# False alarms when wafers from one run are counted as independent

A GaN MOCVD run grows $m$ wafers together, and the response is the emission wavelength of each wafer. A treatment, such as a changed recipe setting, is applied to whole runs: $k$ runs receive it and $k$ runs serve as control. Each run is a batch.

**Conventions.** $\Phi$ is the standard normal distribution function. For a nominal level $0<\alpha<1$, the number $z_{\alpha/2}>0$ is defined by $\Phi(-z_{\alpha/2})=\alpha/2$. Let $\delta$ be the mean wavelength of the $km$ treated wafers minus that of the $km$ control wafers, and let $s^2$ be the pooled variance of the wafers about their own arm means, with divisor $2(km-1)$. The test that treats wafers as independent uses

$$T=\frac{\delta}{s\sqrt{2/(km)}}$$

and rejects "no treatment effect" when $|T|>z_{\alpha/2}$. Its true size is the probability of rejection when the treatment has no effect. "Many batches" means $k\to\infty$ at fixed $m$.

**Result.** With intraclass correlation $\rho$ and $g=1+(m-1)\rho>0$,

$$\text{true size}\;\to\;2\,\Phi\!\left(-\frac{z_{\alpha/2}}{\sqrt{1+(m-1)\rho}}\right).$$

Two derivations follow. In the first, the wavelengths are random. In the second, they are fixed numbers and the allocation of runs to arms is random.

## Route 1: variance components

### Step 1: the model

Write the wavelength of wafer $j$ in run $i$ of arm $t$ (with $t=1$ treated, $t=0$ control) as

$$Y_{tij}=\mu+b_{ti}+w_{tij}.$$

The run effects $b_{ti}$ are independent and identically distributed with mean zero and variance $\sigma_b^2$. The wafer effects $w_{tij}$ are likewise independent and identically distributed, with mean zero and variance $\sigma_w^2$, and they are independent of the run effects. Under the null hypothesis $\mu$ is the same in both arms.

One wafer has variance $\sigma^2=\sigma_b^2+\sigma_w^2$, taken as finite and positive. Two wafers of the same run share $b_{ti}$, so their covariance is $\sigma_b^2$ and their correlation is

$$\rho=\frac{\sigma_b^2}{\sigma_b^2+\sigma_w^2}.$$

**Predict:** averaging over the $m$ wafers of a run divides one of the two variance components by $m$. Which one?

### Step 2: the variance of a run mean

The wafer component is divided, because each wafer brings its own $w_{tij}$. The run component stays whole, because all $m$ wafers carry the same $b_{ti}$. With $\sigma_b^2=\rho\sigma^2$ and $\sigma_w^2=(1-\rho)\sigma^2$, the run mean $M_{ti}$ has variance

$$\operatorname{Var}M_{ti}=\sigma_b^2+\frac{\sigma_w^2}{m}
=\frac{\sigma^2}{m}\,(m\rho+1-\rho)=\frac{\sigma^2 g}{m}.$$

The difference $\delta$ is the average of $k$ independent run means minus the average of $k$ others. Hence

$$\operatorname{Var}\delta=\frac{2\sigma^2 g}{km}.$$

The run means within an arm are independent and identically distributed with finite variance, so the central limit theorem gives

$$\frac{\delta}{\sqrt{2\sigma^2g/(km)}}\;\to\;Z,\qquad Z\sim N(0,1),$$

in distribution.

**Predict:** does the pooled variance $s^2$ approach $\sigma^2$, $\sigma_w^2$ or $\sigma^2g$?

### Step 3: what the test believes

It approaches $\sigma^2$. To see this, define for each run

$$A_{ti}=\frac1m\sum_{j=1}^m (Y_{tij}-\mu)^2 .$$

These run averages are independent across runs and have mean $\sigma^2$, whatever the correlation inside a run. With $\bar Y_t$ the mean of arm $t$, expanding the squares about $\mu$ gives

$$s^2=\frac{km}{2(km-1)}\sum_{t=0}^{1}\left[\frac1k\sum_{i=1}^k A_{ti}-(\bar Y_t-\mu)^2\right].$$

By the law of large numbers the first term in the bracket tends to $\sigma^2$ and the second to zero. The prefactor tends to $1/2$ and there are two arms, so $s^2\to\sigma^2$ in probability.

The test therefore assigns $\delta$ the variance $2\sigma^2/(km)$ in the limit, which lacks the factor $g$.

**Predict:** what is the limiting distribution of $T$?

### Step 4: the size

Split $T$ into three factors:

$$T=\frac{\delta}{\sqrt{2\sigma^2g/(km)}}\cdot\frac{\sigma}{s}\cdot\sqrt g .$$

The first tends to $Z$ in distribution and the second to 1 in probability. By Slutsky's theorem $T\to\sqrt g\,Z$, a normal variable with variance $g$ instead of 1. Its distribution function is continuous, so the rejection probability converges:

$$P(|T|>z_{\alpha/2})\to P\!\left(|Z|>\frac{z_{\alpha/2}}{\sqrt g}\right)=2\,\Phi\!\left(-\frac{z_{\alpha/2}}{\sqrt g}\right).$$

This is the result.

## Route 2: random allocation of fixed runs

### Step 1: move the randomness

Now take the $2k$ runs as given, with fixed wavelengths $y_{ij}$ for $i=1,\dots,2k$ and $j=1,\dots,m$, where $m\ge2$. The null hypothesis says that every wafer would show the same wavelength under either treatment. Chance enters through the allocation: each choice of $k$ treated runs out of $2k$ is equally probable.

Let $q_{ij}=y_{ij}-\bar y$ be the deviation from the grand mean. Define the mean square and the descriptive intraclass correlation by

$$v_k=\frac{1}{2km}\sum_{i,j}q_{ij}^2,\qquad
r_k=\frac{1}{2km(m-1)\,v_k}\sum_i\sum_{j\ne l}q_{ij}q_{il}.$$

The second is the average product over ordered pairs of wafers from the same run, divided by the average square. As $k$ grows, let $v_k\to v>0$ and $r_k\to\rho$, with $1+(m-1)\rho>0$. Write $g_k=1+(m-1)r_k$, so that $g_k\to g$.

**Predict:** the allocation moves whole runs. Which summary of each run is enough to determine $\delta$?

### Step 2: an algebraic identity for run means

The run's mean deviation $u_i=\frac1m\sum_j q_{ij}$ is enough. Squaring $mu_i$ produces the squares and the within-run products:

$$m^2\sum_i u_i^2=\sum_{i,j}q_{ij}^2+\sum_i\sum_{j\ne l}q_{ij}q_{il}
=2km\,v_k\,[1+(m-1)r_k].$$

Therefore

$$\sum_i u_i^2=\frac{2k\,v_k\,g_k}{m}.$$

No probability model has been used here; the factor $g_k$ comes from expanding a square.

### Step 3: the variance over allocations

Let $a_i=+1$ if run $i$ is treated and $a_i=-1$ if it is control. Then

$$\delta=\frac1k\sum_{i=1}^{2k}a_iu_i .$$

By symmetry $E\,a_i=0$, so $E\,\delta=0$.

**Predict:** are two different signs $a_i$ and $a_l$ uncorrelated?

They are not, because the two arms have equal numbers of runs and $\sum_i a_i=0$. Squaring that sum and taking the expectation gives

$$0=2k+2k(2k-1)\,E(a_ia_l),\qquad E(a_ia_l)=-\frac{1}{2k-1}\quad(i\ne l).$$

Since $\sum_iu_i=0$, the products satisfy $\sum_{i\ne l}u_iu_l=-\sum_iu_i^2$. Hence

$$\operatorname{Var}\delta=\frac1{k^2}\left[1+\frac1{2k-1}\right]\sum_iu_i^2
=\frac{2}{k(2k-1)}\sum_iu_i^2=\frac{4\,v_k\,g_k}{m(2k-1)} .$$

### Step 4: the variance used by the test

The total sum of squares $2km\,v_k$ is the same for every allocation. It splits into a part within arms and a part between arms. The arm means lie at $\pm\delta/2$ from the grand mean, so the part between arms is $2km(\delta/2)^2=km\,\delta^2/2$. Dividing the remainder by $2(km-1)$ gives

$$s^2=\frac{km}{km-1}\left(v_k-\frac{\delta^2}{4}\right).$$

Step 3 shows that $\operatorname{Var}\delta\to0$. By Chebyshev's inequality $\delta\to0$ in probability, and so $s^2\to v$.

**Predict:** divide the allocation variance of $\delta$ by the value $2v_k/(km)$. What remains?

$$\frac{4v_kg_k}{m(2k-1)}\cdot\frac{km}{2v_k}=\frac{2k}{2k-1}\,g_k\;\to\;g .$$

### Step 5: normality without a normal population

The treated runs form a simple random sample of $k$ from a finite population of $2k$. Hájek's central limit theorem for such samples applies if no single run dominates:

$$\frac{\max_i u_i^2}{\sum_i u_i^2}\to0 .$$

Under this condition $\delta/\sqrt{\operatorname{Var}\delta}$ tends to a standard normal variable. Combined with $s^2\to v$ and the ratio above, Slutsky's theorem makes $T$ tend to a normal variable with mean zero and variance $g$. The fraction of allocations that produce a rejection therefore tends to the probability that such a variable lies outside $\pm z_{\alpha/2}$, which is $2\Phi(-z_{\alpha/2}/\sqrt g)$. The second route has reached the same result.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Source of chance | run and wafer effects | allocation of runs to arms |
| Null hypothesis | equal means, same distribution of effects in both arms | each wafer's wavelength unchanged by treatment |
| Runs | independent, identically distributed | fixed, no distribution |
| Allocation | may be fixed in advance, independently of the effects | all choices of $k$ from $2k$ equally probable |
| Meaning of $\rho$ | share of variance between runs | limit of a normalised average of within-run products |
| Sign of $\rho$ | $\rho\ge0$ | negative values permitted while $g>0$ |
| Condition for normality | finite variance | no dominating run |

Both routes assume equal run size $m$, equal numbers of runs per arm, a treatment applied to whole runs, and $k\to\infty$ at fixed $m$. Neither requires normally distributed wavelengths.

The two meanings of $\rho$ agree when the fixed data of Route 2 are drawn from the null model of Route 1. The law of large numbers then sends the average square to $\sigma^2$ and the average within-run product to $\sigma_b^2$, so $r_k\to\sigma_b^2/\sigma^2$.

## Put numbers into a model process

Consider runs of 8 wafers, 50 runs per arm and a nominal level of 0.05. Let the model process have an assumed run-to-run standard deviation $\sigma_b$ of 1.2 nm and an assumed wafer-to-wafer standard deviation $\sigma_w$ of 1.6 nm. The intraclass correlation is then 0.360, and $g$ is 3.52.

**Predict:** is the standard error used by the test too small or too large?

It is too small, since $g>1$. With $s$ replaced by its limit $\sigma$, the test uses a standard error of 0.141 nm, while the standard deviation of $\delta$ is 0.265 nm. The critical value $z_{\alpha/2}$ is 1.96, and the limiting formula gives a true size of 0.296.

At the same correlation and nominal level, run size changes the result as follows:

| Wafers per run $m$ | Factor $g$ | True size |
|---|---|---|
| 1 | 1 | 0.0500 |
| 2 | 1.36 | 0.0928 |
| 4 | 2.08 | 0.174 |
| 8 | 3.52 | 0.296 |

**Predict:** would doubling the number of runs per arm lower the limiting size?

It would not: $k$ does not appear in the formula. More runs shrink the true and the assumed standard errors together and leave their ratio $\sqrt g$ in place. What restores the level is the critical value $z_{\alpha/2}\sqrt g$, because $P(|\sqrt g\,Z|>z_{\alpha/2}\sqrt g)=\alpha$. For the model process that value is 3.68.

**Last question:** for runs of 8 wafers, which correlation doubles the false-alarm rate from $\alpha$ to $2\alpha$?

Set the true size equal to $2\alpha$, with $2\alpha<1$. Then $z_{\alpha/2}/\sqrt g=z_\alpha$, where $\Phi(-z_\alpha)=\alpha$, and

$$\rho=\frac{(z_{\alpha/2}/z_\alpha)^2-1}{m-1}.$$

At the nominal level used here this gives $\rho$ = 0.0600, which is smaller than the correlation of the model process.

Intraclass correlation $\rho$ runs from 0 to 1 in the plot of the limiting true size, drawn for runs of 2, 4 and 8 wafers at a fixed nominal level $\alpha$ of 0.05. All three curves start at $\alpha$ for $\rho=0$ and rise with $\rho$. The larger the run, the smaller the correlation at which its curve crosses $2\alpha$.

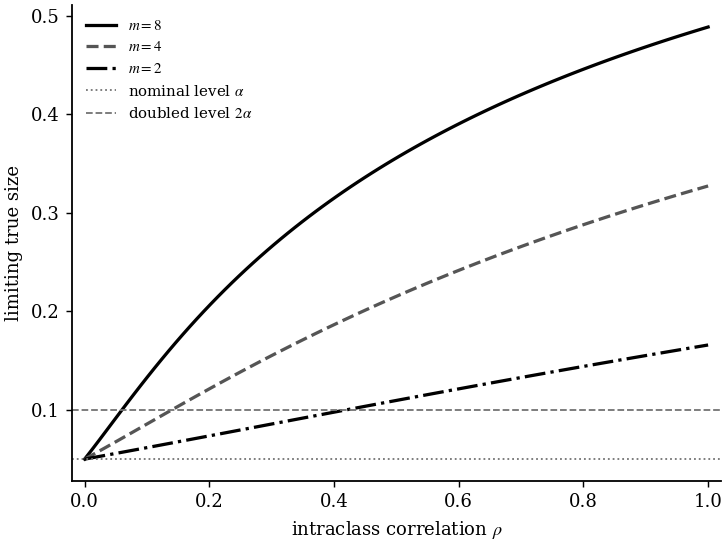

